# How does a Fano resonance with several open continua respond when one coupling or one channel changes?

**Question**

I am modelling photoionisation of a metal atom in the vapour of a sputtering chamber. The atom is a model system, and all its parameters are assumed. An autoionising level lies at $E_r$ = 6.6 eV above the ground state, and two continua are open there:

- Continuum 1 has partial autoionisation width 40 meV and direct cross section 0.1 Å².
- Continuum 2 has partial width 10 meV and direct cross section 0.1 Å².
- The discrete level carries an integrated strength $A_D$ = 30 Å² meV.
- All dipole and coupling amplitudes are real and positive.

I then make one of these changes at a time:

1. A third continuum opens, with partial width 25 meV and no direct cross section.
2. A third continuum opens, with direct cross section 0.1 Å² and no coupling to the level.
3. Both couplings between the level and the continua double.
4. The coupling to continuum 2 changes sign.

What happens to the peak, the dip and the net area of the resonance? Can I see the sign of each effect before calculating?

---

**Answer**

Yes. The net area is a difference of two strengths, and each change acts on them in a simple way.

## The profile

Let the continuum states be normalised per unit energy and uncoupled from one another. Continuum $j$ has direct dipole amplitude $d_j$ and coupling $V_j$ to the level, both constant across the resonance. The level has dipole amplitude $D$. The principal-value parts of the continuum integrals are included in $E_r$ and $D$, which I hold fixed in every change. Radiative decay is left out, so each absorbed photon yields an electron.

The cross section is $\sigma=-(K/\pi)\,\mathrm{Im}\langle g|d\,G(E+i0)\,d|g\rangle$, where $g$ is the ground state, $d$ the dipole operator and $G$ the resolvent. The positive prefactor $K$ is taken as constant. Eliminating the continua gives

$$\sigma=-\frac{K}{\pi}\,\mathrm{Im}\left[-i\pi\sum_j d_j^2+\frac{(D-i\pi S)^2}{E-E_r+i\Gamma/2}\right],$$

$$S=\sum_j V_jd_j,\qquad \Gamma=2\pi\sum_j V_j^2 .$$

With $\varepsilon=2(E-E_r)/\Gamma$, the imaginary part becomes

$$\sigma=\sigma_0\left[\rho^2\frac{(q+\varepsilon)^2}{1+\varepsilon^2}+1-\rho^2\right],$$

$$\sigma_0=K\sum_j d_j^2,\qquad q=\frac{D}{\pi S},\qquad \rho^2=\frac{S^2}{\sum_j V_j^2\,\sum_j d_j^2}.$$

The fraction $(q+\varepsilon)^2/(1+\varepsilon^2)$ vanishes at $\varepsilon=-q$. For $q\neq0$ its maximum follows from

$$1+q^2-\frac{(q+\varepsilon)^2}{1+\varepsilon^2}=\frac{(1-q\varepsilon)^2}{1+\varepsilon^2}\ge 0,$$

so the peak is at $\varepsilon=1/q$. The cross section therefore runs from $\sigma_0(1-\rho^2)$ up to $\sigma_0(1+\rho^2q^2)$.

For the net area, subtract $\sigma_0$ and integrate over a window symmetric about $E_r$. The term odd in $\varepsilon$ cancels. Letting the window grow without limit gives

$$A=\int(\sigma-\sigma_0)\,dE=\sigma_0\rho^2\,\frac{\pi\Gamma}{2}\,(q^2-1).$$

## Two strengths that do the work

Write $\Gamma_j=2\pi V_j^2$ and $\sigma_j=Kd_j^2$, and let $s_j=\pm1$ be the sign of $V_jd_j$. Define

$$t=\sum_j s_j\sqrt{\Gamma_j\sigma_j},\qquad B=\pi^2KS^2=\frac{\pi t^2}{2},\qquad A_D=KD^2 .$$

Inserting $q$ and $\rho^2$ then gives three short rules:

- Net area: $A=A_D-B$.
- Peak rise above $\sigma_0$: $2A_D/(\pi\Gamma)$.
- Dip depth below $\sigma_0$: $2B/(\pi\Gamma)=t^2/\Gamma$.

Here $A_D$ is the strength the level brings, and $B$ is the strength that interference removes from the direct background. Their ratio is $q^2=A_D/B$.

## Prediction by reasoning

**Change 1: an extra decay path.** The new continuum has $d_3=0$, so it adds nothing to $t$. Both strengths stay put, and so do $q$ and the net area. The larger $\Gamma$ spreads the same strengths over a wider energy range. The peak falls and the dip fills, with rise and depth shrinking by the same factor.

**Change 2: an extra direct path.** The new continuum has $V_3=0$, so $t$ and $\Gamma$ are unchanged. The whole curve moves up by $\sigma_3$, and its net area stays the same.

**Change 3: doubled couplings.** Now $\Gamma$ and $B$ both grow fourfold, while $A_D$ is fixed. The dip keeps its depth and the peak rise drops to a quarter. The net area must fall. For couplings scaled by a factor $\lambda$ it is $A_D-\lambda^2B$, which vanishes when $\lambda$ equals the original $|q|$. A doubling therefore turns a net gain into a net loss if $1<|q|<2$ at the start.

**Change 4: one reversed sign.** The widths and direct cross sections are unchanged, but the two terms in $t$ now oppose each other. $B$ falls, so the dip becomes shallower and the net area rises. The peak height stays the same, because its rise contains $A_D$ and $\Gamma$ but not $t$.

## Calculation

For the original atom, $\Gamma$ = 50.0 meV, $\sigma_0$ = 0.200 Å² and $t^2$ = 9.00 Å² meV. Hence $B$ = 14.1 Å² meV and

$A=A_D-B$ = 15.9 Å² meV.

The same formulas give the other rows:

| Case | $\Gamma$ (meV) | $q$ | $\rho^2$ | Dip (Å²) | Peak (Å²) | $A$ (Å² meV) |
|---|---|---|---|---|---|---|
| Original | 50.0 | 1.46 | 0.900 | 0.0200 | 0.582 | 15.9 |
| 1. Extra decay path | 75.0 | 1.46 | 0.600 | 0.0800 | 0.455 | 15.9 |
| 2. Extra direct path | 50.0 | 1.46 | 0.600 | 0.120 | 0.682 | 15.9 |
| 3. Doubled couplings | 200 | 0.728 | 0.900 | 0.0200 | 0.295 | −26.5 |
| 4. Reversed sign | 50.0 | 4.37 | 0.100 | 0.180 | 0.582 | 28.4 |

The signs match the predictions. Their sizes can be read as follows:

- **Change 1** multiplies rise and depth by 0.667, the ratio of the old width to the new one.
- **Change 2** raises dip and peak alike by 0.1 Å².
- **Change 3** shifts the net area by −42.4 Å² meV and makes it negative. The crossing lies at a coupling factor of 1.46, below the factor 2 applied here.
- **Change 4** cuts $B$ to one ninth and raises the net area by 12.6 Å² meV.

The extrema also move in changes 1, 3 and 4, since the dip sits at $E_r-q\Gamma/2$ and the peak at $E_r+\Gamma/(2q)$:

| Case | Dip energy (eV) | Peak energy (eV) |
|---|---|---|
| Original | 6.564 | 6.617 |
| 1 | 6.545 | 6.626 |
| 2 | 6.564 | 6.617 |
| 3 | 6.527 | 6.737 |
| 4 | 6.491 | 6.606 |

Changes 1 and 2 end with equal $q$, equal $\rho^2$ and equal net area, yet their curves differ. The pair $(q,\rho^2)$ fixes the shape of $\sigma/\sigma_0$ against $\varepsilon$. Either $\Gamma$ or $\sigma_0$ then tells the two changes apart, since the added decay path raises $\Gamma$ and leaves $\sigma_0$ as it was, while the added direct path does the reverse.

The cross section $\sigma$ is plotted against photon energy for the original atom and the four changes, with $E_r$ = 6.6 eV and $A_D$ = 30 Å² meV held fixed. The extra decay path lowers the peak and fills the dip, whereas the extra direct path lifts the whole curve. Doubled couplings broaden the resonance and lower its peak but keep the dip's depth, while the reversed sign keeps the peak height and makes the dip shallower.

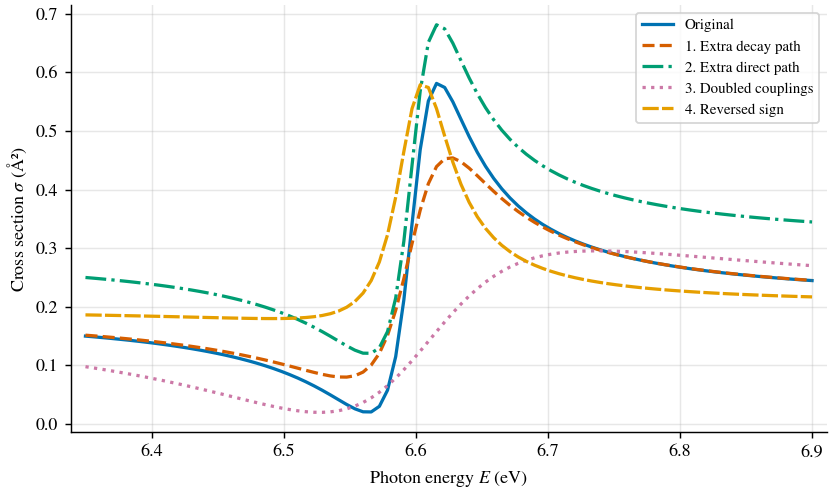

